When an ion with an empty 3d shell absorbs an X-ray at its L edge, a 2p electron moves into the 3d shell. In a free, spherical ion, at most three absorption lines result. The calculation below diagonalizes a small model with one electron configuration and round parameters that belong to no particular material. It varies only $G_1$, the exchange integral between 2p and 3d, and keeps the other Coulomb and spin-orbit parameters fixed. Ines, who works on molecular vibrations, and Tevita, an X-ray spectroscopist, disagree about how much the two panels have to do with each other.

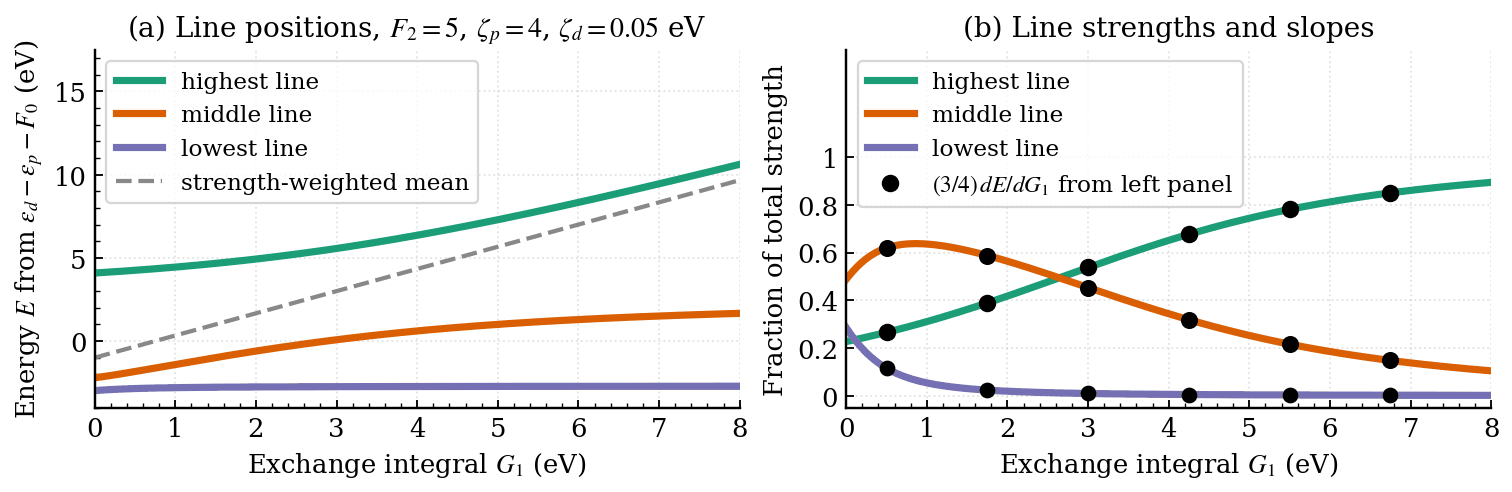

**Ines:** I see two separate results. On the left, exchange moves the lines. On the right, it redistributes the absorption among them. You read a position off the energy axis of a spectrum and a strength from the area under a peak. In my field, frequencies alone never give me intensities. For those I need the states themselves.

**Tevita:** I see one result, drawn twice. Give me the left panel and a ruler, and I'll draw the right one.

**Ines:** Then do it for one point, without using the black dots.

**Tevita:** Take the teal line in (a) between $G_1 = 6$ and 8 eV. It climbs from about 8.3 to 10.6 eV, so its slope is $2.3/2 = 1.15$. Multiply by three quarters and you get 0.86. Now go to (b) and read the teal curve halfway along that interval, at 7 eV.

**Ines:** It agrees as well as I can read it. But you brought in the three quarters from outside. With a free factor, I could match one point on any curve.

**Tevita:** The factor isn't free. Look at the dashed line in (a). It goes from −1 eV at $G_1 = 0$ to 7 eV at $G_1 = 6$ eV, perfectly straight. What is its slope?

**Ines:** Eight over six, so 4/3. And three quarters is the inverse. But why should the mean energy set the scale for each separate line?

**Tevita:** Because it is also the energy of one particular state, the singlet with one unit of orbital angular momentum, called $^1P$. Light conserves spin and carries one unit of angular momentum, so from the closed-shell ground state it can reach only $^1P$. Spin-orbit coupling spreads that state over three levels, and each level absorbs in proportion to its share of $^1P$.

**Ines:** That explains the strengths. What about the slopes?

**Tevita:** Among the states that mix here, the $G_1$ term also acts on $^1P$ alone. It raises it by $4G_1/3$. A level that is partly $^1P$ feels that part of the push:

$$\frac{dE_n}{dG_1} = \frac{4}{3}\,S_n ,$$

where $E_n$ is the energy of line $n$ and $S_n$ its fraction of the total strength.

**Ines:** But the mixture itself changes as $G_1$ grows. Shouldn't that add a term?

**Tevita:** Not to the slope. The energy of an eigenstate is stationary against small changes of the state, so the remixing enters only at second order. You see it as curvature.

**Ines:** Then the hump of the orange curve in (b) should be the place where the orange line in (a) is steepest. And the violet line is nearly flat over most of the range because it has hardly any $^1P$ left. It's dark for the same reason that it doesn't move.

**Tevita:** Yes. Light and exchange are asking the level the same question.

**Ines:** Let me try something harder. In (b), teal and orange cross once. Equal strengths mean equal slopes, so at that $G_1$ the distance between the two lines in (a) has stopped changing. To the left of the crossing orange climbs faster and closes the gap. To the right teal climbs faster and opens it. The crossing of the strengths marks the closest approach of the energies.

**Tevita:** Check it.

**Ines:** At $G_1 = 0$ the gap is about 6.3 eV, and at the right edge about 9. Under the crossing I get roughly 5.5. The minimum is so shallow that I couldn't have placed it well from (a), but in (b) the curves cut each other cleanly.

**Tevita:** It also gives you a sensitivity from a single spectrum. At $G_1 = 4$ eV, the strengths of the upper two lines are about 0.65 and 0.34. If $G_1$ rises by 0.1 eV, how much further apart do they move?

**Ines:** Four thirds times 0.31 times 0.1, so about 0.04 eV. I get that from two areas, without calculating a second spectrum. Could I do the same with the 2p spin-orbit constant?

**Tevita:** You'd get a slope, but it wouldn't be the brightness. Spin-orbit coupling doesn't single out $^1P$. That slope tells you how the 2p hole is divided between its two spin-orbit levels, $p_{1/2}$ and $p_{3/2}$.

**Ines:** So I could try this with my own spectra, if I find a parameter that acts only on the state the light prepares. Then the shift of each line would tell me its share of the intensity.